Light-ion sputtering threshold: reflection, then knock-on

Result

A light ion enters a solid along the surface normal, is turned back by one atom and then strikes a surface atom from below. For M₂ ≥ 2M₁ the threshold energy of this two-collision sequence is

E_th = U/[g(1 − g)],  g = 4M₁M₂/(M₁ + M₂)².

M₁ is the ion mass, M₂ the target-atom mass and U the surface binding energy. The derivation also shows why the condition M₂ ≥ 2M₁ is needed.

1. Premises and conventions

• Mass ratio A = M₂/M₁ > 1. All motion is non-relativistic.
• The surface is flat. The ion moves along the inward normal with kinetic energy E just before its first collision.
• Collision 1: ion with a subsurface atom. Collision 2: the same ion with a surface atom. Both are elastic two-body collisions with a free atom at rest. The ion loses no energy between them.
• Surface barrier: planar, height U > 0. It acts on the normal velocity alone. An atom escapes if the kinetic energy of its outward normal motion exceeds U. The struck surface atom has no further collision.
• Scattering angles are free variables. The positions of the atoms put no restriction on them.
• E_th is the greatest lower bound of the energies E at which some choice of angles gives escape.

Angles:
δ = angle between the ion's path after collision 1 and the outward normal (δ = 0 is full reversal);
φ = angle between the surface atom's recoil and the ion's path before collision 2;
β = angle between that recoil and the outward normal.

2. Recoil of a struck atom

An ion of speed v hits an atom at rest. The atom recoils with speed w at angle φ to the ion's original path. The ion leaves with speed v′.

Momentum conservation, solved for the ion's final momentum and squared:
M₁²v′² = M₁²v² + M₂²w² − 2M₁M₂vw cos φ.

Energy conservation, multiplied by 2M₁:
M₁²v′² = M₁²v² − M₁M₂w².

Equate the right sides, cancel M₁²v² and divide by M₂w, with w > 0:
(M₁ + M₂)w = 2M₁v cos φ.

Hence w = 2M₁v cos φ/(M₁ + M₂). The atom's energy is

T = ½M₂w² = g cos²φ · ½M₁v².  (1)

Two consequences:
• Since w > 0, cos φ > 0: an atom at rest recoils into the forward half-space of the ion's motion.
• A head-on collision, φ = 0, transfers the fraction g. The ion keeps 1 − g.

For an ion moving inward along the normal, forward means inward. The first struck atom therefore gets no outward velocity, and a single collision cannot eject it. The ion itself has to be turned first.

3. Energy kept in the reflection

Let the ion's speed change from v to κv in collision 1, with κ ≥ 0. Its path afterwards makes the angle δ with the outward normal, so its scattering angle is π − δ. Write c = cos δ.

Momentum given to the subsurface atom, squared and divided by M₁²v²:
(M₂w/M₁v)² = 1 + κ² + 2κc.

Energy conservation gives M₂w² = M₁v²(1 − κ²), so the same quantity equals A(1 − κ²). Equating the two:

(1 + A)κ² + 2cκ − (A − 1) = 0.

The product of the roots is −(A − 1)/(A + 1) < 0, so one root is positive:

κ = (S − c)/(1 + A),  S = √(A² − 1 + c²).  (2)

At full reversal c = 1 and S = A. Then κ = (A − 1)/(A + 1), and

κ² = (A − 1)²/(A + 1)² = 1 − 4·A/(1 + A)² = 1 − g.

This agrees with the head-on case of section 2.

4. Normal energy of the surface atom

The ion reaches the surface atom with energy κ²E. By (1) the atom receives gκ²E cos²φ. The part in normal motion is

E_n = gκ²E cos²φ cos²β.  (3)

A glancing reflection keeps more ion energy but leaves the ion less well directed. The two effects have to be weighed against each other.

Step a: best recoil direction at fixed δ.
The product of cosines is
cos φ cos β = ½[cos(φ + β) + cos(φ − β)].

The recoil direction lies at angle φ from the ion's path and β from the normal. These two directions are δ apart, so the triangle inequality for angles gives φ + β ≥ δ. Forward recoil and outward escape require φ < π/2 and β < π/2, so φ + β < π. The cosine falls on [0, π], hence cos(φ + β) ≤ cos δ. Also cos(φ − β) ≤ 1. Therefore

cos φ cos β ≤ (1 + c)/2.

For δ < π equality holds at φ = β = δ/2, with the recoil in the plane of the ion's path and the normal. The recoil then bisects the angle between them.

Insert this bound and (2) into (3):

E_n ≤ gE G(c)²/(1 + A)²,  G(c) = ½(S − c)(1 + c).  (4)

Step b: best reflection angle.
Since dS/dc = c/S,

dG/dc = ½[(S − c) + (1 + c)(c/S − 1)]
   = (S − c)(S − 1 − c)/(2S).

For A > 1, S > |c|, so the first factor is positive. The sign is that of S − (1 + c). Both S and 1 + c are non-negative, so their squares can be compared:

S² − (1 + c)² = A² − 2 − 2c.

If A ≥ 2, this is positive for every c < 1. G rises throughout −1 ≤ c < 1 and has its maximum at c = 1:

G(1) = A − 1.

So δ = 0, and then φ = β = 0. Full reversal followed by a head-on hit is the best sequence.

5. Threshold

Put G(1) into (4) and use (A − 1)²/(A + 1)² = 1 − g:

E_n,max = g(1 − g)E.

Escape is possible if g(1 − g)E > U. The greatest lower bound of such energies is

E_th = U/[g(1 − g)],  M₂ ≥ 2M₁.  (5)

In terms of the mass ratio,

E_th/U = (1 + A)⁴/[4·A·(A − 1)²].  (6)

The factor 1 − g belongs to the reflection and the factor g to the knock-on.

6. The case 1 < A < 2

Here dG/dc changes sign from plus to minus at c* = A²/2 − 1, which lies between −1 and 1. At this point S = 1 + c* = A²/2 and S − c* = 1, so G(c*) = A²/4. The threshold becomes

E_th = 4U(1 + A)⁴/A⁵,  1 < A < 2.

It lies below the value from (5), because
A²/4 − (A − 1) = (A/2 − 1)² > 0.

At A = 2 the difference vanishes and the two expressions join. Formula (5) is thus the two-collision threshold for A ≥ 2. For 1 < A < 2 an oblique sequence needs less energy.

7. Consequences of the formula

Lowest possible threshold. From
¼ − g(1 − g) = (g − ½)² ≥ 0
it follows that E_th ≥ 4U. Equality needs g = ½, or A² − 6·A + 1 = 0. The root above 1 is A = 3 + 2√2 = 5.83.

For A above this root, g < ½. Since g falls as A rises, g(1 − g) also falls. At fixed M₂ and U, a lighter ion then has a higher threshold.

Light-ion limit. Subtract A/4 from (6) and factor the numerator as a difference of squares:

E_th/U − A/4 = (3·A + 1)(2·A² + A + 1)/[4·A·(A − 1)²].

As A → ∞ the right side tends to 6/4 = 3/2. Thus E_th/U approaches A/4 + 3/2.

How does the threshold depend on the mass ratio, and where does the light-ion limit describe it well? The plot shows E_th/U from (6) for A ≥ 2 together with the line A/4 + 3/2. The threshold falls to its minimum of 4U at A = 5.83, then rises and approaches the line from above.

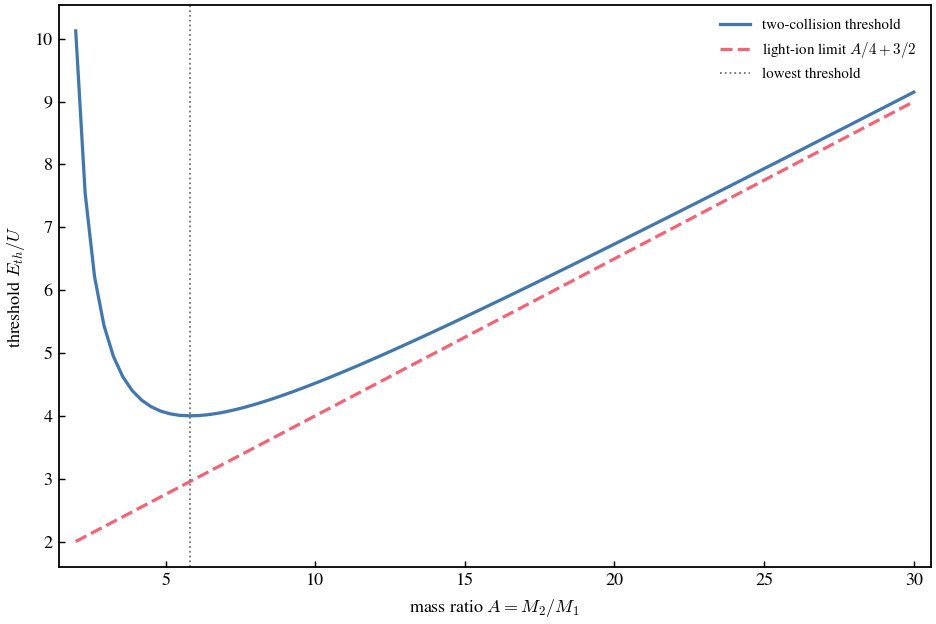

8. Numerical illustration: H⁺ on a silicon-mass target

The model target has atoms of silicon's mass, M₂ = 28.085 amu, and an assumed surface binding energy U = 5 eV. The ion has the proton mass, M₁ = 1.0073 amu. The energies below are results of this model.

Mass ratio: A = 27.9. This exceeds 2, so (5) applies.
Head-on transfer: g = 0.134.
Energy fraction kept on reversal: 1 − g = 0.866.

Threshold:
E_th = U/[g(1 − g)] = 43.2 eV.

Energy budget at threshold:
• given to the subsurface atom: gE_th = 5.77 eV;
• given to the surface atom: g(1 − g)E_th = 5 eV, equal to U;
• kept by the ion: (1 − g)²E_th = 32.4 eV.

The three entries add up to E_th, since g + g(1 − g) + (1 − g)² = 1.

Effect of a tilted return path: for δ = π/6 and the best recoil direction, setting the bound in (4) equal to U gives a required energy of 49.1 eV. This is above E_th, as section 4 demands.

In plasma terms, let the proton start at rest and fall through a collisionless sheath along the surface normal, with no other energy change before collision 1. Its energy is the elementary charge times the sheath voltage. The sheath voltage at the model's threshold is therefore 43.2 V.